# Locating a barrier from emission rates

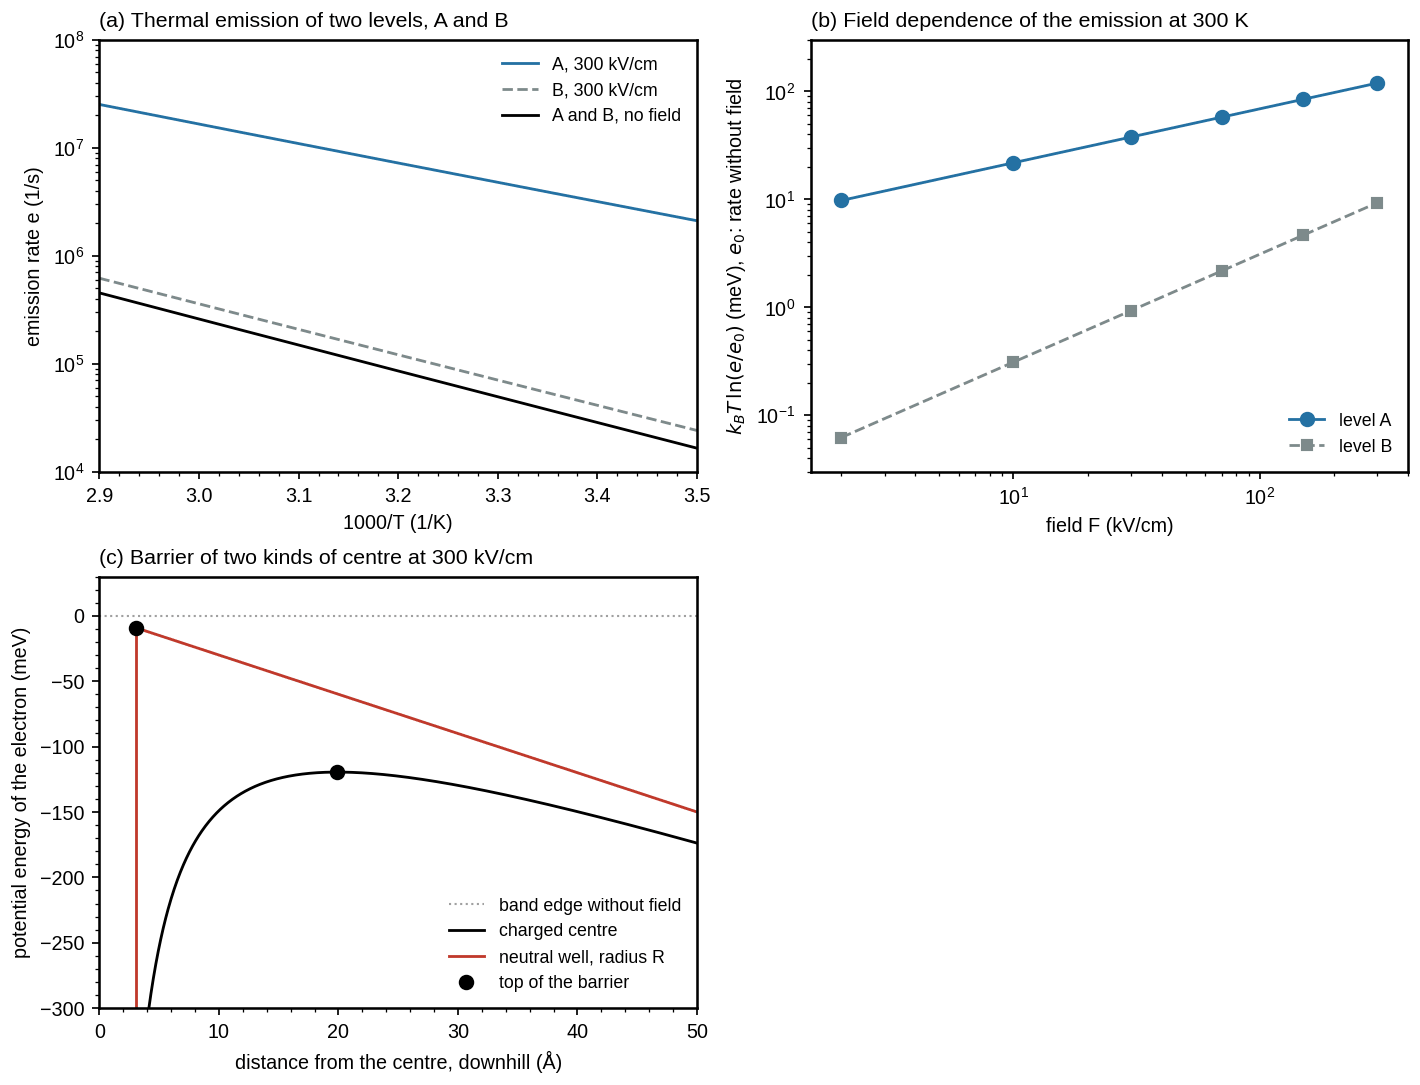

Two model deep levels, each bound by 0.42 eV, share the black line in panel (a). Without a field, their emission rates cannot tell them apart. A field $F$ separates them, and the way it does so reveals a length: the distance $x^*$ from the centre to the top of the barrier that the electron must cross.

## The slope is a distance

Let $U(x)$ be the electron's potential energy in the downhill direction without the field, measured from the band edge. The field adds $-eFx$, and the barrier top falls by $W$:

$$-W(F)=\max_x\,[\,U(x)-eFx\,].$$

Take the top $x^*$ at one field and hold that position fixed while $F$ varies. The energy there, $U(x^*)-eFx^*$, is a straight line in $F$. It meets $-W(F)$ at the chosen field and never rises above it, because $-W$ is the maximum over all $x$. The line is therefore the tangent, whether the top is a smooth hump or a sharp corner, and equating slopes gives

$$x^*=\frac{1}{e}\frac{dW}{dF}=n\,\frac{W}{eF},\qquad n=\frac{d\ln W}{d\ln F}.$$

For purely thermal escape over this one-dimensional barrier, with tunnelling left out, $W=k_BT\ln(e/e_0)$, the quantity plotted in panel (b). (Inside the logarithm, $e$ is the emission rate.)

## Reading the two centres

Between 3 and 300 kV/cm the blue line climbs one decade while the field climbs two, so $n=1/2$. At the last blue point $W\approx120$ meV and $eF=3$ meV/Å, giving

$$x^*\approx\tfrac12\times\frac{120}{3}\ \text{Å}=20\ \text{Å}.$$

Panel (c) has a black dot at this distance, on the curve of the charged centre. There the Coulomb force balances the field, which also yields the permittivity:

$$\varepsilon=\frac{14.4\ \text{eV Å}}{(0.003\ \text{eV/Å})(20\ \text{Å})^2}\approx12.$$

Now take $n$ and the last square from the grey line. The resulting distance is that of the vertical red wall in panel (c): the radius of the neutral well.

The exponent also tells how the barrier top moves, since $x^*\propto F^{\,n-1}$. For level A it moves inward as the field grows; for level B it stays at the wall.

A run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
